\section{The Dirac--Coulomb spectrum from shape invariance}

An electron of mass $m$ obeys the Dirac equation in the potential energy $-\gamma/r$ of a fixed point nucleus of charge number $Z$. Here $\gamma=Z\alpha$, $\alpha$ is the fine-structure constant, and $0<\gamma<1$. The energy $E$ includes the rest energy, and $\hbar=c=1$ until the last problem. In the standard representation a stationary state is written
\begin{equation}
\psi=\frac1r\begin{pmatrix}G(r)\,\Omega_{\kappa\mu}\\ iF(r)\,\Omega_{-\kappa\mu}\end{pmatrix},
\end{equation}
with spinor harmonics obeying $(\boldsymbol\sigma\cdot\mathbf L+1)\Omega_{\kappa\mu}=-\kappa\,\Omega_{\kappa\mu}$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. The nonzero integer $\kappa$ fixes the total angular momentum $j=|\kappa|-\tfrac12$, whose projection $\mu$ takes $2|\kappa|$ values. The upper component has orbital angular momentum $l=\kappa$ for $\kappa>0$ and $l=-\kappa-1$ for $\kappa<0$. The radial functions, taken real, satisfy
\begin{equation}\label{eq:dc-radial}
G'+\frac{\kappa}{r}G=\Bigl(m+E+\frac{\gamma}{r}\Bigr)F,\qquad
F'-\frac{\kappa}{r}F=\Bigl(m-E-\frac{\gamma}{r}\Bigr)G .
\end{equation}
Define
\begin{equation}
s=\sqrt{\kappa^2-\gamma^2},\qquad q=\sqrt{m^2-E^2}.
\end{equation}
A bound state is a nonzero square-integrable solution with $|E|<m$ for which $G$ and $F$ are $O(r^s)$ at the origin. At large $r$ it decays as a power of $r$ times $e^{-qr}$. Scalar products and norms refer to $\int_0^\infty dr$.

\subsection*{Problem 1. A constant transformation of the spinor}

Find a constant matrix that diagonalises the $1/r$ terms of \eqref{eq:dc-radial}, and express the transformed equations through a single superpotential.

\paragraph{Solution.}
With $\Phi=(G,F)^{T}$ the system is $\Phi'+M\Phi/r=N\Phi$, where
\begin{equation}
M=\begin{pmatrix}\kappa&-\gamma\\ \gamma&-\kappa\end{pmatrix},\qquad
N=m\sigma_1+EJ,\qquad
J=\begin{pmatrix}0&1\\-1&0\end{pmatrix},
\end{equation}
and $\sigma_1,\sigma_3$ denote Pauli matrices. The eigenvalues of $M$ are $\pm s$, and its left eigenvectors form the rows of
\begin{equation}
D=\begin{pmatrix}\kappa+s&-\gamma\\-\gamma&\kappa+s\end{pmatrix},\qquad DMD^{-1}=s\sigma_3 .
\end{equation}
The determinant $2s(\kappa+s)$ is nonzero for both signs of $\kappa$, because $0<s<|\kappa|$. The matrix $D$ commutes with $\sigma_1$, whereas $J$ anticommutes with $\sigma_1$. Using $D^2=2(\kappa+s)(\kappa-\gamma\sigma_1)$ and $\sigma_1J=-\sigma_3$, we find
\begin{equation}
DJD^{-1}=\frac{D^2J}{\det D}=\frac{\kappa J+\gamma\sigma_3}{s}.
\end{equation}
Put $(u,v)^T=D\Phi$ and $g=\gamma E$, and define for $t>0$
\begin{equation}
W_t=\frac{g}{t}-\frac{t}{r},\qquad A_t=\frac{d}{dr}+W_t,\qquad A_t^\dagger=-\frac{d}{dr}+W_t .
\end{equation}
The transformed equations are
\begin{equation}\label{eq:dc-pair}
A_sv=\Bigl(m-\frac{\kappa E}{s}\Bigr)u,\qquad
A_s^\dagger u=-\Bigl(m+\frac{\kappa E}{s}\Bigr)v ,
\end{equation}
with superpotential $W_s=EZ\alpha/s-s/r$. Up to a common constant factor, the original functions are
\begin{equation}\label{eq:dc-back}
G=(\kappa+s)u+\gamma v,\qquad F=\gamma u+(\kappa+s)v .
\end{equation}

Near the origin \eqref{eq:dc-pair} has one solution with $u\sim r^{-s}$ and one with $v\sim r^{s}$. The boundary condition selects the second. Thus $v$ is $r^s$ times a power series with nonzero constant term, $u=O(r^{s+1})$, and each pair $(\kappa,E)$ admits at most one independent radial bound solution.

\subsection*{Problem 2. Shape-invariant partners}

Decouple \eqref{eq:dc-pair}, and show that the resulting operators are shape invariant under $s\to s+1$ at fixed $g$.

\paragraph{Solution.}
Define $H_-(t)=A_t^\dagger A_t$ and $H_+(t)=A_tA_t^\dagger$. Their potentials are $W_t^2\mp W_t'$, so
\begin{equation}\label{eq:dc-partners}
H_\mp(t)=-\frac{d^2}{dr^2}+\frac{t(t\mp1)}{r^2}-\frac{2g}{r}+\frac{g^2}{t^2}.
\end{equation}
Applying $A_s^\dagger$ to the first of equations \eqref{eq:dc-pair} and $A_s$ to the second gives
\begin{equation}\label{eq:dc-lambda}
H_-(s)v=\lambda v,\qquad H_+(s)u=\lambda u,\qquad
\lambda=\frac{\kappa^2E^2}{s^2}-m^2=\frac{g^2}{s^2}-q^2 ,
\end{equation}
where the last form uses $\kappa^2=s^2+\gamma^2$. The operators $H_+(t)$ and $H_-(t+1)$ have the same $1/r^2$ and $1/r$ terms. They therefore differ by a constant:
\begin{equation}\label{eq:dc-shape}
H_+(t)=H_-(t+1)+R(t),\qquad R(t)=\frac{g^2}{t^2}-\frac{g^2}{(t+1)^2}.
\end{equation}
This is shape invariance. In the shift, $t$ is a continuous parameter and $g$ keeps the value belonging to the energy under study.

\subsection*{Problem 3. The sign of the energy}

Show that every bound state has $E>0$.

\paragraph{Solution.}
Multiply the equation for $u$ in \eqref{eq:dc-lambda} by $u$ and integrate by parts. The boundary terms vanish because $u=O(r^{s+1})$ at the origin and $u$ decays exponentially. Hence
\begin{equation}
\int_0^\infty\Bigl[u'^2+\Bigl(\frac{s(s+1)}{r^2}-\frac{2g}{r}+q^2\Bigr)u^2\Bigr]dr=0 .
\end{equation}
If $g\le0$, the coefficient of $u^2$ is positive, which forces $u=0$. Then \eqref{eq:dc-pair} requires $A_sv=0$, so $v\propto r^se^{-gr/s}$. For $g\le0$ this function is not square integrable. Therefore $g>0$ and $E>0$.

\subsection*{Problem 4. The quantisation condition}

Use \eqref{eq:dc-shape} to find all energies at which the equation for $v$ has a solution with the required behaviour at both ends, and construct these solutions.

\paragraph{Solution.}
Call an eigenfunction of $H_-(t)$ admissible if it decays exponentially and equals $r^t$ times a power series with nonzero constant term. Set
\begin{equation}
\epsilon_k=\frac{g^2}{(s+k)^2}-q^2,\qquad k=0,1,2,\dots,
\end{equation}
so that $\epsilon_0=\lambda$ and $\epsilon_{k+1}=\epsilon_k-R(s+k)$. Start from $f_0=v$, and suppose that $f_k$ is an admissible eigenfunction of $H_-(s+k)$ with eigenvalue $\epsilon_k$. Integration by parts gives
\begin{equation}
\epsilon_k\|f_k\|^2=\|A_{s+k}f_k\|^2\ge0 .
\end{equation}
If $\epsilon_k>0$, the function $f_{k+1}=A_{s+k}f_k$ is nonzero. Since $H_+(t)A_t=A_tH_-(t)$, equation \eqref{eq:dc-shape} makes it an eigenfunction of $H_-(s+k+1)$ with eigenvalue $\epsilon_{k+1}$. It is $r^{s+k}$ times a power series, and its leading exponent must be a root of the indicial equation, either $s+k+1$ or $-s-k$. The exponent is therefore $s+k+1$, and $f_{k+1}$ is admissible.

The chain cannot continue indefinitely, because $\epsilon_k\to-q^2<0$. It must end with $\epsilon_{n_r}=0$ at some integer $n_r\ge0$, which means
\begin{equation}\label{eq:dc-q}
q=\frac{g}{n_r+s}.
\end{equation}
Inserting $g=\gamma E$ and $q^2=m^2-E^2$, and taking the positive root as Problem 3 requires, we obtain
\begin{equation}\label{eq:dc-energy}
E=m\left[1+\frac{(Z\alpha)^2}{(n_r+s)^2}\right]^{-1/2},\qquad n_r=0,1,2,\dots
\end{equation}

Conversely, at each of these energies $A_{s+n_r}$ annihilates $r^{s+n_r}e^{-qr}$. The operator $A_t^\dagger$ takes an admissible eigenfunction of $H_-(t+1)$ to one of $H_-(t)$: it raises the eigenvalue by $R(t)$ and turns the leading term $r^{t+1}$ into $-(2t+1)r^t$. Consequently
\begin{equation}\label{eq:dc-ladder}
v\propto A_s^\dagger A_{s+1}^\dagger\cdots A_{s+n_r-1}^\dagger\,r^{s+n_r}e^{-qr},
\end{equation}
with no operators for $n_r=0$, is admissible and has the eigenvalue
\begin{equation}\label{eq:dc-sum}
\sum_{k=0}^{n_r-1}R(s+k)=\frac{g^2}{s^2}-\frac{g^2}{(n_r+s)^2}=\lambda .
\end{equation}

\subsection*{Problem 5. Pairing of $\kappa$ and $-\kappa$}

Decide which of the functions \eqref{eq:dc-ladder} yield solutions of the first-order system. Count the states with principal quantum number $n=n_r+|\kappa|$.

\paragraph{Solution.}
For $n_r\ge1$, equation \eqref{eq:dc-sum} gives $\lambda>0$. Since $\lambda=-(m-\kappa E/s)(m+\kappa E/s)$, neither factor vanishes, and we may define
\begin{equation}\label{eq:dc-u}
u=\frac{A_sv}{m-\kappa E/s}.
\end{equation}
The first of equations \eqref{eq:dc-pair} then holds by construction, and the second follows from $A_s^\dagger A_sv=\lambda v$. This works for either sign of $\kappa$. As $s$ depends on $\kappa^2$, the two states share the energy and the function $v$; they differ in $u$.

For $n_r=0$ we have $E=ms/|\kappa|$ and $A_sv=0$. If $\kappa<0$, the system becomes $2mu=0$ and $A_s^\dagger u=0$, and $u=0$ solves it. If $\kappa>0$, the second equation reads $A_s^\dagger u=-2mv$. Its scalar product with $v$ gives
\begin{equation}
-2m\|v\|^2=\langle v,A_s^\dagger u\rangle=\langle A_sv,u\rangle=0,
\end{equation}
which contradicts $v\ne0$. The levels are thus paired for $\pm\kappa$ when $n_r\ge1$, while the level $n_r=0$ exists for $\kappa<0$ and is absent for $\kappa>0$.

At given $n$, both signs occur for $|\kappa|=1,\dots,n-1$, and $\kappa=-n$ is unpaired. The number of states is
\begin{equation}
\sum_{|\kappa|=1}^{n-1}4|\kappa|+2n=2n^2 .
\end{equation}

\subsection*{Problem 6. The shell $n=2$}

Find the energies and the unnormalised radial functions of all states with $n=2$.

\paragraph{Solution.}
The states, labelled by $l$ and $j$, are $2S_{1/2}$ with $(\kappa,n_r)=(-1,1)$, $2P_{1/2}$ with $(1,1)$, and $2P_{3/2}$ with $(-2,0)$.

For $2P_{3/2}$, $s=\sqrt{4-\gamma^2}$ and
\begin{equation}\label{eq:dc-e32}
E_{3/2}=m\sqrt{1-\frac{\gamma^2}{4}},\qquad u=0,\qquad v=r^se^{-m\gamma r/2}.
\end{equation}
For the pair with $j=\tfrac12$, write $s=s_1=\sqrt{1-\gamma^2}$. Because $(1+s_1)^2+\gamma^2=2(1+s_1)$, equations \eqref{eq:dc-energy} and \eqref{eq:dc-q} reduce to
\begin{equation}\label{eq:dc-e12}
E_{1/2}=m\sqrt{\frac{1+s_1}{2}},\qquad q=m\sqrt{\frac{1-s_1}{2}} .
\end{equation}
One step of \eqref{eq:dc-ladder}, divided by $-(2s_1+1)$, gives $v$, and \eqref{eq:dc-u} then gives $u$:
\begin{equation}
v=r^{s_1}\Bigl(1-\frac{qr}{s_1}\Bigr)e^{-qr},\qquad
u=\frac{q^2\,r^{s_1+1}e^{-qr}}{s_1(\kappa E_{1/2}-ms_1)},\qquad \kappa=\pm1 .
\end{equation}
In each case $G$ and $F$ follow from \eqref{eq:dc-back}.

The coupling $\gamma=Z\alpha$ runs over its whole range $0<\gamma<1$ in the figure, which compares the energies $E_{3/2}$ and $E_{1/2}$, in units of $m$, with their common nonrelativistic approximation $m(1-\gamma^2/8)$. The level $2P_{3/2}$ stays close to this approximation and tends to $\sqrt3\,m/2$ as $\gamma\to1$. The pair $2S_{1/2}$, $2P_{1/2}$ remains degenerate at every coupling and falls increasingly far below $2P_{3/2}$, approaching $m/\sqrt2$.

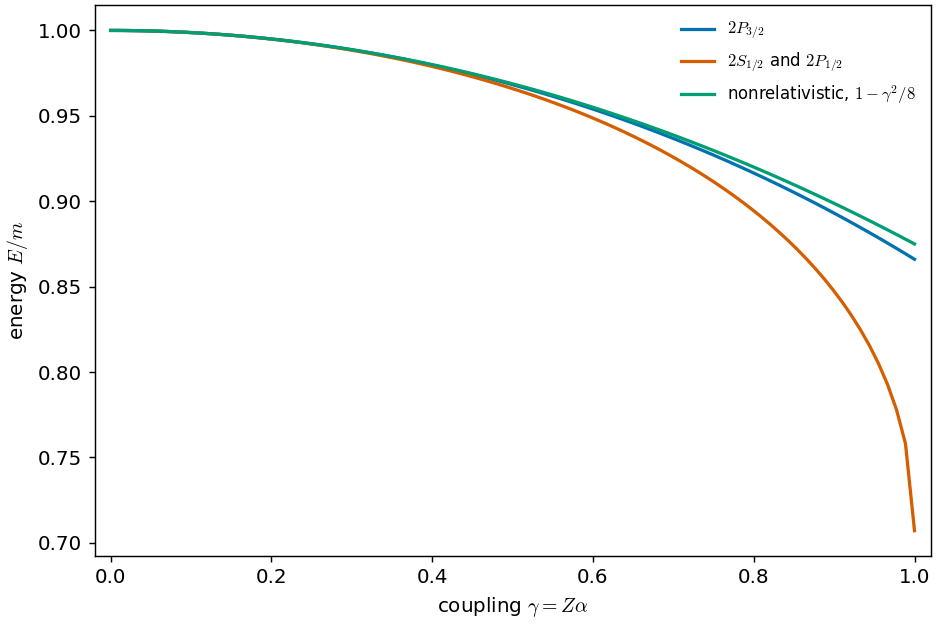

\subsection*{Problem 7. Fine structure of $n=2$ in hydrogen}

Obtain the splitting $\Delta E=E_{3/2}-E_{1/2}$ in closed form and expand it through order $\gamma^6$. Evaluate the binding energies and the splitting for hydrogen, with the proton treated as a fixed point charge.

\paragraph{Solution.}
From \eqref{eq:dc-e32} and \eqref{eq:dc-e12}, with $\gamma^2=1-s_1^2$,
\begin{equation}
E_{3/2}^2-E_{1/2}^2=\frac{m^2(1-s_1)^2}{4}=\frac{m^2\gamma^4}{4(1+s_1)^2}.
\end{equation}
This is positive, so the level $j=\tfrac32$ lies higher. Restoring $c$ by $m\to mc^2$,
\begin{equation}\label{eq:dc-split}
\Delta E=\frac{(mc^2)^2\gamma^4}{4(1+s_1)^2(E_{3/2}+E_{1/2})}.
\end{equation}
To order $\gamma^2$, $(1+s_1)^2=4(1-\gamma^2/2)$ and $E_{3/2}+E_{1/2}=2mc^2(1-\gamma^2/8)$. Therefore
\begin{equation}\label{eq:dc-series}
\Delta E=\frac{mc^2(Z\alpha)^4}{32}\Bigl[1+\frac58(Z\alpha)^2+O\bigl((Z\alpha)^4\bigr)\Bigr].
\end{equation}

For $Z=1$, with $mc^2=510.9990$ keV and $1/\alpha=137.03600$, equation \eqref{eq:dc-energy} gives the following binding energies.
\begin{center}
\begin{tabular}{lcccc}
\hline
State & $\kappa$ & $n_r$ & Number of states & $mc^2-E$ (eV)\\
\hline
$2S_{1/2}$ & $-1$ & $1$ & $2$ & 3.401480\\
$2P_{1/2}$ & $+1$ & $1$ & $2$ & 3.401480\\
$2P_{3/2}$ & $-2$ & $0$ & $4$ & 3.401435\\
\hline
\end{tabular}
\end{center}
The leading term of \eqref{eq:dc-series} is 0.0452826 meV, and the closed form \eqref{eq:dc-split} exceeds it by 33.3 parts per million, in agreement with the correction $5\alpha^2/8$. In the Dirac--Coulomb model of hydrogen the eight states with $n=2$ thus form two fourfold levels. The pair $2S_{1/2}$, $2P_{1/2}$ is degenerate, and the unpaired $2P_{3/2}$ level lies above it by
\begin{equation}
\Delta E=0.0452841\ \mathrm{meV},\qquad
\frac{\Delta E}{h}=10.950\ \mathrm{GHz}.
\end{equation}